# How much wider can DRAM capacitors be in a hexagonal array than in a square one?

My DRAM cell has area $A = 6F^2$ with $F$ = 14 nm and holds one upright cylindrical capacitor. The walls of any two capacitors must stay at least 12 nm apart. I can put the capacitors on a square array or on a hexagonal one, with the same cell area in both cases. How much diameter does the hexagonal array gain? And does the answer survive a second derivation that starts from something other than lattice vectors?

---

## Answer

Each capacitor can be wider by

$$
\Delta D=\left(\sqrt{\frac{2}{\sqrt3}}-1\right)\sqrt A .
$$

The bracket equals 0.0746. For $A=6F^2$ the gain is 0.18 $F$, which is 2.56 nm for your cell. The required spacing cancels from this difference.

**Conventions.**

- $A$ is the plan-view area per capacitor in an infinite array.
- $D$ is the outer diameter of a capacitor. All capacitors are circular in plan view and equal.
- $s$ is the smallest permitted distance between the walls of two capacitors.
- The pitch $p$ is the distance between the centres of nearest neighbours.
- Subscripts $\mathrm s$ and $\mathrm h$ stand for square and hexagonal.

I take $\sqrt A>s$, so that the square array has room for a capacitor of positive diameter.

## Derivation 1: lattice vectors and distances

Let the centres sit at $m\mathbf a_1+n\mathbf a_2$, where $m$ and $n$ run over all integers. The parallelogram spanned by $\mathbf a_1$ and $\mathbf a_2$ tiles the plane when it is shifted by all lattice vectors, and there is one tile per centre. The area per capacitor is therefore

$$
A=\left|\det(\mathbf a_1,\mathbf a_2)\right| .
$$

**Square array.** Take

$$
\mathbf a_1=(p_{\mathrm s},0),\qquad \mathbf a_2=(0,p_{\mathrm s}).
$$

The squared distance from the origin to site $(m,n)$ is $p_{\mathrm s}^2(m^2+n^2)$. For integers that are not both zero, $m^2+n^2\ge 1$, with equality at the four nearest neighbours. So $p_{\mathrm s}$ is indeed the pitch. The determinant gives $A=p_{\mathrm s}^2$, hence

$$
p_{\mathrm s}=\sqrt A .
$$

**Hexagonal array.** Take two vectors of equal length at an angle $\pi/3$:

$$
\mathbf a_1=(p_{\mathrm h},0),\qquad
\mathbf a_2=\left(\frac{p_{\mathrm h}}2,\frac{\sqrt3\,p_{\mathrm h}}2\right).
$$

The squared distance from the origin to site $(m,n)$ is

$$
p_{\mathrm h}^2\left[\left(m+\frac n2\right)^2+\frac{3n^2}{4}\right]
=p_{\mathrm h}^2\,(m^2+mn+n^2).
$$

The left side shows that this vanishes at $m=n=0$ and is positive at every other site. The right side shows that the factor multiplying $p_{\mathrm h}^2$ is an integer. Away from the origin that factor is thus at least 1, and $(m,n)=(1,0)$ attains this value. So $p_{\mathrm h}$ is the pitch of this array.

The determinant now gives

$$
A=\frac{\sqrt3}{2}\,p_{\mathrm h}^2
\quad\Longrightarrow\quad
p_{\mathrm h}=\sqrt{\frac{2A}{\sqrt3}} .
$$

In units of $\sqrt A$ the hexagonal pitch is 1.075, against 1 for the square array.

**From pitch to diameter.** Two equal circles whose centres are a distance $d$ apart have a wall-to-wall gap $d-D$. The smallest gap belongs to the smallest $d$, which is the pitch. The spacing rule therefore reads $p-D\ge s$, and the largest permitted diameter is

$$
D=p-s .
$$

Subtracting the square case from the hexagonal case gives

$$
\Delta D=(p_{\mathrm h}-s)-(p_{\mathrm s}-s)
=\left(\sqrt{\frac2{\sqrt3}}-1\right)\sqrt A ,
$$

which is the stated result.

## Derivation 2: guard discs inside polygonal tiles

This derivation starts from the area around each capacitor and uses no lattice vectors. Cover the plane edge to edge with equal regular polygons of $n$ sides, with $n=4$ for squares and $n=6$ for hexagons. Put one capacitor at the centre of every tile. The area per capacitor is then the area of one tile.

**The spacing rule as a packing rule.** Surround each capacitor with a concentric guard disc of radius

$$
g=\frac{D+s}{2} .
$$

Two walls are at least $s$ apart when their centres are at least $D+s=2g$ apart. This is the same as saying that the interiors of the two guard discs do not overlap.

**The largest guard disc.** Let $r$ be the radius of the circle inscribed in a tile.

- If $g\le r$, each guard disc lies inside its own tile. The interiors of different tiles are disjoint, so no two guard discs overlap and the spacing rule holds for every pair of capacitors.
- If $g>r$, consider two tiles that share an edge. They are mirror images of each other in the line of that edge, and each centre is a distance $r$ from that line. The centres are $2r<2g$ apart, so their guard discs overlap and the rule is broken.

The largest permitted guard radius is therefore $g=r$, which means

$$
D=2r-s .
$$

**The tile area in terms of $r$.** Use polar coordinates about the centre of a tile, with $\varphi$ measured from the perpendicular to one edge. That edge is the curve $\rho=r/\cos\varphi$ for $-\pi/n\le\varphi\le\pi/n$. The $n$ edges contribute equally, so

$$
A=n\int_{-\pi/n}^{\pi/n}\frac{r^2}{2\cos^2\varphi}\,d\varphi
=n\,r^2\tan\frac{\pi}{n} .
$$

Solving for $r$ and inserting it in $D=2r-s$ gives one formula for both arrays:

$$
D_n=2\sqrt{\frac{A}{n\tan(\pi/n)}}-s .
$$

**Squares.** With $n=4$ and $\tan(\pi/4)=1$,

$$
D_4=2\sqrt{\frac A4}-s=\sqrt A-s .
$$

**Hexagons.** With $n=6$ and $\tan(\pi/6)=1/\sqrt3$, the denominator is $6/\sqrt3=2\sqrt3$, so

$$
D_6=2\sqrt{\frac{A}{2\sqrt3}}-s=\sqrt{\frac{2A}{\sqrt3}}-s .
$$

The difference is

$$
D_6-D_4=\left(\sqrt{\frac2{\sqrt3}}-1\right)\sqrt A ,
$$

in agreement with the first derivation.

## Your cell in numbers

With $F$ = 14 nm the cell area is 1176 nm². The required spacing is 12 nm.

| Quantity | Square | Hexagonal |
|---|---:|---:|
| Pitch (nm) | 34.29 | 36.85 |
| Largest diameter (nm) | 22.29 | 24.85 |
| Nearest wall-to-wall gap (nm) | 12 | 12 |

The diameter grows by 2.56 nm. This is the same length as the growth in pitch, but it is a larger fraction of the diameter than of the pitch:

$$
\frac{D_{\mathrm h}-D_{\mathrm s}}{D_{\mathrm s}}
=\left(\sqrt{\frac2{\sqrt3}}-1\right)\frac{\sqrt A}{\sqrt A-s} .
$$

The last factor exceeds 1 because $s$ is positive. The pitch rises by 7.46 %, while the diameter rises by 11.5 %. For cylinders of equal height $H$, the outer side area $\pi DH$ rises by the same percentage as the diameter.

The step from the relative gain in pitch to the larger relative gain in diameter is plotted against $F$, with $A=6F^2$ and the spacing held at $s$ = 12 nm. The pitch gains the same percentage at every $F$, while the percentage for the diameter climbs as $F$ shrinks, because the fixed spacing takes up a growing share of the pitch.

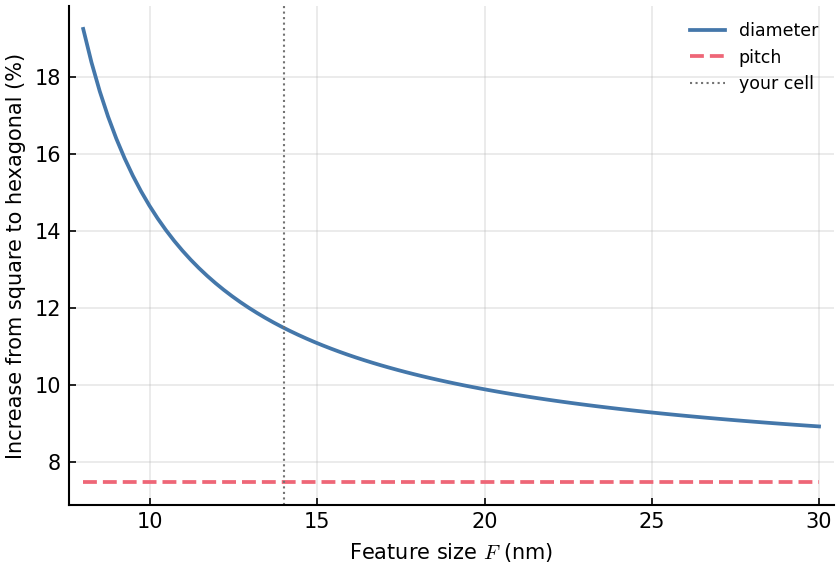

**Where the extra width comes from.** In the square array, the neighbour across the diagonal of a tile has its centre at distance $\sqrt2\,p_{\mathrm s}$. The gap to its wall is

$$
\sqrt2\,p_{\mathrm s}-D_{\mathrm s}=s+(\sqrt2-1)\sqrt A ,
$$

or 26.2 nm in your cell. Four neighbours are at the required spacing, while the four diagonal ones are farther away than the rule demands. In the hexagonal array, six neighbours are at the required spacing.

**Other ways to spend the gain.** If you keep the diameter at $D_{\mathrm s}$, the hexagonal array widens the smallest gap from $s$ to $s+\Delta D$, which is 14.6 nm here. If you keep both diameter and spacing, the pitch stays fixed and the area per capacitor falls by the factor $\sqrt3/2$, a saving of 13.4 %.

## Could another lattice do better?

No lattice with one capacitor per primitive cell gives a larger pitch at the same $A$. Here is a short proof.

Let $p$ be the length of the shortest nonzero lattice vector. Along its direction the sites form parallel rows. The sites in a row are $p$ apart, since a closer pair would contradict the choice of $p$. If neighbouring rows are a distance $h$ apart, the area per site is $A=ph$.

Pick a site and look at the next row. Its sites are $p$ apart, so one of them has an offset $u$ along the row with $|u|\le p/2$. Its distance from the chosen site must be at least $p$:

$$
u^2+h^2\ge p^2
\quad\Longrightarrow\quad
h^2\ge p^2-\frac{p^2}{4}=\frac{3p^2}{4} .
$$

Therefore

$$
A=ph\ge\frac{\sqrt3}{2}p^2
\quad\Longrightarrow\quad
p\le\sqrt{\frac{2A}{\sqrt3}} .
$$

Equality requires $|u|=p/2$ and $h=\sqrt3\,p/2$, which is the hexagonal array. Since $D=p-s$, the calculated $\Delta D$ is also the largest gain over the square array that any such lattice can give.

## What each route assumes

**Derivation 1** assumes that the centres form a lattice, so that integer combinations of two vectors reach every capacitor. It takes the area from the primitive parallelogram. It then needs a statement about all integer pairs $(m,n)$, because a short vector hidden among the combinations would reduce the pitch.

**Derivation 2** assumes that the plane is covered edge to edge by equal regular polygons and that every capacitor sits at the centre of its tile. It takes the area from the polygon. It needs no list of distances, because the disjoint tiles keep all guard discs apart at once. It does need the fact that squares and regular hexagons tile the plane.

The two routes describe the same hexagonal array. The six tiles that share an edge with a given hexagon have their centres at equal distances and at angular steps of $\pi/3$. These are the positions $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_2-\mathbf a_1)$ of the first derivation.

**Both routes** share these premises:

1. **Equal area per capacitor.** The shape of the circuit cell below does not enter. The capacitor centres are free to take up either array.
2. **Equal circular outlines.** For walls that are not vertical, $D$ and $s$ refer to the horizontal plane in which the capacitors are widest.
3. **An infinite, undistorted array.** Array edges and placement errors are excluded.
4. **The same spacing rule in both arrays.** If the rule were $s_{\mathrm h}$ in the hexagonal array and $s_{\mathrm s}$ in the square one, the same subtraction would give

$$
D_{\mathrm h}-D_{\mathrm s}
=\left(\sqrt{\frac2{\sqrt3}}-1\right)\sqrt A-(s_{\mathrm h}-s_{\mathrm s}) .
$$

The last premise sets the margin for your choice: the hexagonal array keeps an advantage in diameter as long as it needs less than 2.56 nm of additional spacing.